# Spin-layer locking in a 2H MoS₂ bilayer

## Problem

**Lecturer:** Take a model of a 2H MoS₂ bilayer with two assumed parameters: the valence splitting of an isolated monolayer at K, $S$ = 0.15 eV, and the interlayer hole hopping, $h$ = 0.043 eV. Here $h$ is an energy, and the reduced Planck constant is written $\hbar$. The model has four premises.

1. The layers are normal to $z$ and share one two-dimensional lattice. We work at the zone corners $\tau\mathbf K$, the two valleys, with $\tau=\pm1$. Each layer contributes one valence state per valley and spin, and these states are orthonormal. Other bands, scattering and interactions between carriers are left out.
2. The two valence states of a monolayer in one valley lie $S$ apart and have their spin along $z$, with $s=\pm1$ in units of $\hbar/2$. We call $+\mathbf K$ the valley in which spin up is the higher state of the top layer.
3. The stacking is 2H: the bottom layer is the image of the top layer under inversion through a point midway between them. There is no magnetic field, and time reversal is a symmetry.
4. The hopping conserves the in-plane wave vector and the spin, and its matrix element has modulus $h$.

Energies are electron energies, measured from the midpoint of the two monolayer levels. "Top" and "bottom" refer to layers, "upper" and "lower" to energy levels.

**(a)** Find the valence levels of the bilayer at K, their splitting and their spin degeneracy.

**(b)** Find the layer polarisation of an eigenstate of given spin and valley, defined as its probability in the top layer minus its probability in the bottom layer.

**(c)** A hole of given spin and valley starts in the top layer. Find the largest probability of finding it in the bottom layer, and the time at which this is first reached.

**(d)** A uniform field $F$ = 0.05 V/nm between the layers points from bottom to top. Find the spin splitting of the upper level. Assume that the field leaves $S$ and $h$ unchanged and that the layer spacing is $d=c/2$, where $c$ = 12.294 Å is the lattice constant of bulk 2H MoS₂ (compiled value at 300 K, listed by arXiv:1605.07067).

## Setting up the Hamiltonian

**Student:** The layers are identical, so I would give them the same level for each spin. The hopping would then split each level by $2h$, and I would get four different energies in each valley.

**Lecturer:** That would hold if one layer were a translated copy of the other. Ours is an inverted copy, so we have to work out its levels. By premise 2, the top layer has energy $sS/2$ at $+\mathbf K$. Time reversal reverses both the wave vector and the spin without changing the energy, so in either valley

$$\varepsilon_{\rm top}(\tau,s)=\tau s\,\frac S2 .$$

Inversion exchanges the layers and reverses the wave vector. It leaves the spin unchanged, because spin is an axial vector. Hence

$$\varepsilon_{\rm bottom}(\tau,s)=\varepsilon_{\rm top}(-\tau,s)=-\tau s\,\frac S2 .$$

In a given valley the two layers have opposite spin orderings.

**Student:** There is still a state at $+S/2$ in each layer. Two degenerate states mix equally under any coupling, however weak.

**Lecturer:** They do if a matrix element connects them. Those two have opposite spins, and by premise 4 the element between them is zero. The hopping connects states of the same spin, and these lie $S$ apart.

Since $\tau$ and $s$ are conserved, the eight states fall into four blocks of two. In each block we choose the phase of the bottom-layer state so that the hopping element is real and positive. In the basis (top, bottom),

$$H_{\tau s}=\begin{pmatrix}\tau sS/2 & h\\ h & -\tau sS/2\end{pmatrix}=\frac{\tau sS}{2}\,\sigma_z+h\,\sigma_x . \tag{1}$$

The Pauli matrices $\sigma_x$ and $\sigma_z$ act on the layer index. In particular, $\sigma_z$ is $+1$ in the top layer and $-1$ in the bottom layer, so its expectation value is the layer polarisation.

**Student:** You called $h$ a hole hopping, but this is a matrix for electrons.

**Lecturer:** A hole is an empty state in the otherwise filled valence bands. Removing an electron of energy $E$ changes the total energy by $-E$, so the hole amplitudes obey the real matrix (1) with its sign reversed. The eigenvectors and the modulus of the hopping are the same. The hole's wave vector and spin are both opposite to those of the missing electron, so the product $\tau s$ is the same too. We keep the electron labels throughout.

## (a) Splitting and degeneracy

**Student:** Spin-orbit coupling by itself gives a splitting $S$, and hopping by itself gives $2h$. Why is the total not $S+2h$ = 0.236 eV?

**Lecturer:** The two terms in (1) have no common eigenvector, so their eigenvalues cannot be added. Square the matrix instead. With $\sigma_x^2=\sigma_z^2=1$ and $\sigma_x\sigma_z+\sigma_z\sigma_x=0$, the cross terms cancel:

$$H_{\tau s}^2=\left(\frac{S^2}{4}+h^2\right)\mathbb 1 .$$

The trace of $H_{\tau s}$ is zero, so its two eigenvalues are equal and opposite:

$$E_\pm=\pm\frac D2,\qquad D=\sqrt{S^2+4h^2}. \tag{2}$$

With our parameters,

$$D=\sqrt{(0.15\ \mathrm{eV})^2+4\,(0.043\ \mathrm{eV})^2}=0.173\ \mathrm{eV}.$$

The levels lie at ±86.5 meV. The hopping raises the splitting above its monolayer value by

$$D-S=\frac{4h^2}{D+S}=22.9\ \mathrm{meV},$$

which is less than the $2h$ = 86 meV that you proposed to add.

**Student:** So $D$ is the spin splitting of the bilayer, a little larger than that of the monolayer.

**Lecturer:** It is the distance between two levels, each of which contains both spins. Equation (2) does not depend on $s$ or $\tau$, so the spin-up block and the spin-down block each supply one state at $+D/2$ and one at $-D/2$. Each level is twofold spin degenerate in each valley.

**Student:** That could be an accident of a small matrix. The spin-orbit term is still there.

**Lecturer:** A symmetry enforces it. Exchanging the layers is the operation $\sigma_x$, and

$$\sigma_xH_{\tau,s}\,\sigma_x=H_{\tau,-s}.$$

Every eigenstate therefore has a partner of the same energy in the same valley, with the spin reversed and the layers exchanged. Behind this stands the product of inversion and time reversal. It leaves the wave vector unchanged, is antiunitary, and squares to $-1$ for spin one-half. Under those conditions Kramers' theorem gives a twofold degeneracy at each wave vector.

## (b) Layer polarisation

**Student:** If the bilayer has inversion symmetry, each state should be shared equally between the layers. Then the answer to (b) is zero.

**Lecturer:** Inversion maps a state at $+\mathbf K$ to a different state at $-\mathbf K$. It requires those two to have opposite polarisations, which leaves each free to be nonzero. To calculate the value, define

$$\Pi_\pm=\frac12\left(\mathbb 1\pm\frac{2H_{\tau s}}{D}\right).$$

From $H_{\tau s}^2=(D^2/4)\,\mathbb 1$ we get $\Pi_\pm^2=\Pi_\pm$ and $H_{\tau s}\Pi_\pm=E_\pm\Pi_\pm$. Each $\Pi_\pm$ has trace one, so it projects onto the single eigenstate of energy $E_\pm$ in the block. Using $\mathrm{Tr}\,\sigma_z=\mathrm{Tr}(\sigma_x\sigma_z)=0$ and $\mathrm{Tr}\,\sigma_z^2=2$,

$$\langle\sigma_z\rangle_\pm=\mathrm{Tr}(\Pi_\pm\sigma_z)=\pm\,\tau s\,P,\qquad P=\frac{S}{\sqrt{S^2+4h^2}}. \tag{3}$$

The units cancel in the ratio:

$$P=\frac{0.15\ \mathrm{eV}}{0.173\ \mathrm{eV}}=0.868.$$

The two layer probabilities add up to one and differ by $P$, so they are

$$w_>=\frac{1+P}{2}=0.934,\qquad w_<=\frac{1-P}{2}=0.066.$$

At $+\mathbf K$ the four states are these:

| Level | Spin | Top layer | Bottom layer | Layer polarisation |
|---|---|---|---|---|
| upper | up | 0.934 | 0.066 | +0.868 |
| upper | down | 0.066 | 0.934 | −0.868 |
| lower | up | 0.066 | 0.934 | −0.868 |
| lower | down | 0.934 | 0.066 | +0.868 |

At $-\mathbf K$ the two layer columns are exchanged and the polarisations change sign. Within one level and one valley, the spin decides which layer holds the larger share of the state. This is spin-layer locking. Equation (3) gives $P\to1$ as $h\to0$, and your equal sharing is its limit $S\to0$.

**Student:** But the two upper states are degenerate, so I may superpose them. An equal superposition has no layer polarisation. Isn't the locking a product of your choice of basis?

**Lecturer:** Take a normalised superposition in the upper level of one valley, with amplitude $\alpha$ for spin up and $\beta$ for spin down. The operator $\sigma_z$ does not act on spin, so the cross terms vanish and

$$\langle\sigma_z\rangle=\tau P\left(|\alpha|^2-|\beta|^2\right).$$

That does vanish for your superposition. Now let $\hat s$ be the spin operator with eigenvalues $s$, and evaluate the product of spin and layer:

$$\langle\hat s\,\sigma_z\rangle=\tau P\left(|\alpha|^2+|\beta|^2\right)=\tau P .$$

This correlation is the same for every state of the doublet. Measure both spin and layer in any upper-level state at $+\mathbf K$, and you find either "up and top" or "down and bottom" with total probability $w_>$. No choice of basis removes that.

## (c) Transfer between the layers

**Student:** I still object to the word "locking". The hopping is not zero, so a hole placed in the top layer should end up in the bottom layer if I wait long enough.

**Lecturer:** Solve for the motion. Because $H_{\tau s}^2$ is a multiple of the unit matrix, the even and odd terms of the exponential series sum separately:

$$e^{-iH_{\tau s}t/\hbar}=\cos\frac{Dt}{2\hbar}\;\mathbb 1-i\,\frac{2H_{\tau s}}{D}\,\sin\frac{Dt}{2\hbar}.$$

For a hole the sign of $H_{\tau s}$ is reversed, which conjugates these amplitudes and leaves the probabilities unchanged. The squared modulus of the off-diagonal element is the probability of being in the bottom layer:

$$p(t)=\frac{4h^2}{D^2}\sin^2\frac{Dt}{2\hbar}=(1-P^2)\sin^2\frac{Dt}{2\hbar}. \tag{4}$$

Its maximum is $1-P^2$ = 0.247, first reached at

$$t_1=\frac{\pi\hbar}{D}=\frac{\pi\times0.658\ \mathrm{eV\,fs}}{0.173\ \mathrm{eV}}=12.0\ \mathrm{fs}.$$

At $2t_1$ the hole is back in the top layer, and the motion repeats. Under our premises, waiting does not help: the probability stays below one quarter. With $S=0$, the same formula would give complete transfer.

**Student:** Why is that maximum larger than the minority weight $w_<$ in the table?

**Lecturer:** The table describes stationary states. A hole confined to the top layer is a superposition of both levels. Each level contributes an amplitude of modulus $\sqrt{w_>w_<}$ to the bottom layer. The two contributions cancel at $t=0$ and add at $t_1$, giving $4w_>w_<=1-P^2$.

## (d) A perpendicular field

**Student:** A measurement of $D$ cannot separate $S$ from $h$, since many pairs give the same value in (2). Does $P$ show up in any energy?

**Lecturer:** It shows up when a field distinguishes the layers. An electron of charge $-e$, with $e>0$, has potential energy $eFz$ in our field. With $d=c/2$ = 0.615 nm, the top layer is raised relative to the bottom layer by

$$U=eFd=e\times0.05\ \mathrm{V/nm}\times0.615\ \mathrm{nm}=30.7\ \mathrm{meV}.$$

With $z=0$ midway between the layers, this adds $(U/2)\sigma_z$ to (1), which replaces $\tau sS$ by $\tau sS+U$. The upper level then has energy $D_+/2$ for $\tau s=+1$ and $D_-/2$ for $\tau s=-1$, where

$$D_\pm=\sqrt{(S\pm U)^2+4h^2}.$$

Since $D_+^2-D_-^2=4SU$, the spin splitting of the upper level is

$$\delta=\frac{D_+-D_-}{2}=\frac{2SU}{D_++D_-}. \tag{5}$$

Here $D_+$ = 200.2 meV and $D_-$ = 147.0 meV, so $\delta$ = 26.6 meV.

**Student:** The term you added contains no spin operator. How can it split the spins?

**Lecturer:** It raises the state that lies mainly in the top layer and lowers the one that lies mainly in the bottom layer, and by (3) those have opposite spins. The field breaks inversion symmetry, which the degeneracy in (a) required. Time reversal survives, so spin up is higher at $+\mathbf K$ and spin down is higher by the same amount at $-\mathbf K$.

As $U\to0$, both $D_\pm$ tend to $D$, and (5) gives

$$\lim_{U\to0}\frac{\delta}{U}=\frac SD=P .$$

The initial slope of the spin splitting is the layer polarisation. At our field the linear estimate is $PU$ = 26.7 meV, which exceeds the result of (5) by 0.40 percent.

To see how far the linear estimate holds, we plot it with the full splitting (5) against the field, at fixed $S$ = 0.15 eV, $h$ = 0.043 eV and $d$ = 0.615 nm. Our field lies well within the linear range, while at larger fields $\delta$ falls below $PU$ and levels off towards $S$. Without hopping, $\delta$ would equal $U$ until $U=S$, at $F$ = 0.244 V/nm, and then stay constant; the hopping reduces the initial slope by the factor $P$ and rounds this corner.

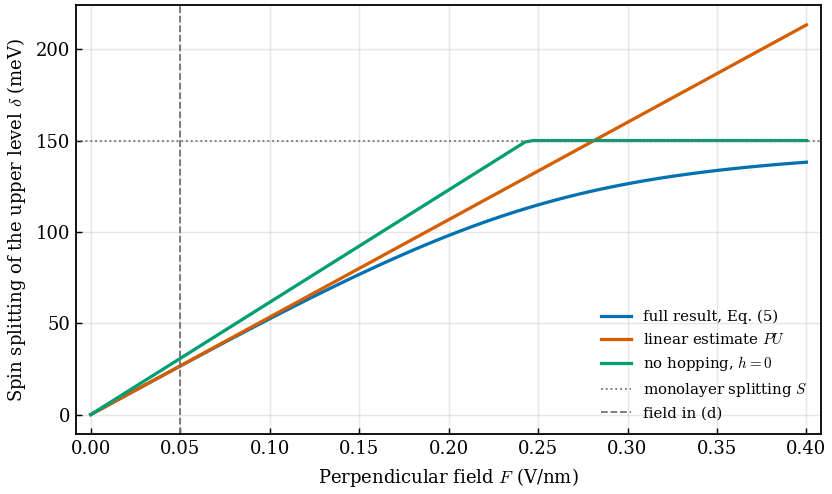

**Student:** Then the zero-field splitting and that slope together fix both parameters: $S=PD$ from (3), and $h=\tfrac12D\sqrt{1-P^2}$ from (2).

**Lecturer:** Yes. For the model with $S$ = 0.15 eV and $h$ = 0.043 eV, the two valence levels at K lie 0.173 eV apart at zero field, and each is spin degenerate. An eigenstate of given spin and valley has a layer polarisation of magnitude 0.868, with sign $\tau s$ in the upper level and $-\tau s$ in the lower. A hole started in one layer reaches the other with probability at most 0.247, and a field of 0.05 V/nm splits the spins of the upper level by 26.6 meV.